Suppose you want a pore-size distribution from nitrogen desorption, with reading noise and binning each adding under 1% error to a bin's volume, and peaks placed within 0.05 nm. The curves are calculated for a model film with cylindrical pores. Choose the instrument first, then the bin width, then the temperature control.

**Instrument.** In (a), reading noise (one standard deviation) matters less as bins widen, because each holds more volume. The dashed error grows, because all pores in a bin are treated as having its middle radius. Find where each solid line meets the dashed one. That height is the lowest limit both errors can satisfy together. Compare it with the 1% gridline: only one noise level qualifies.

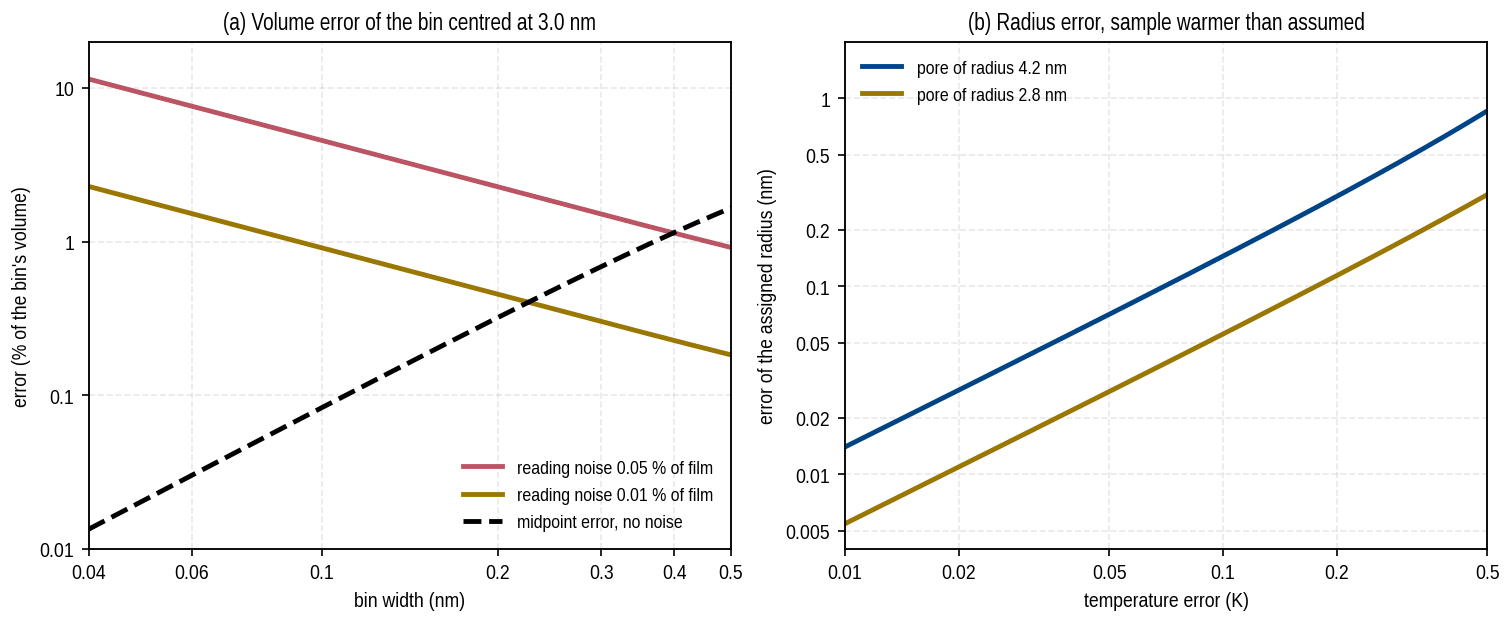

**Bin width.** Follow the qualifying solid line down from the left until it passes below 1%. A width of 0.1 nm works, with the dashed error still about ten times smaller. This choice holds for the bin at 3.0 nm; bins containing less pore volume are noisier.

**Temperature.** Panel (a) assumes an exact temperature; an error shifts the peaks. In (b), go right from 0.05 to the first curve, then down: that is your tolerance in kelvin. The wider pore sets it, because wide pores empty nearer saturation, where a small pressure change spans a larger range of radii.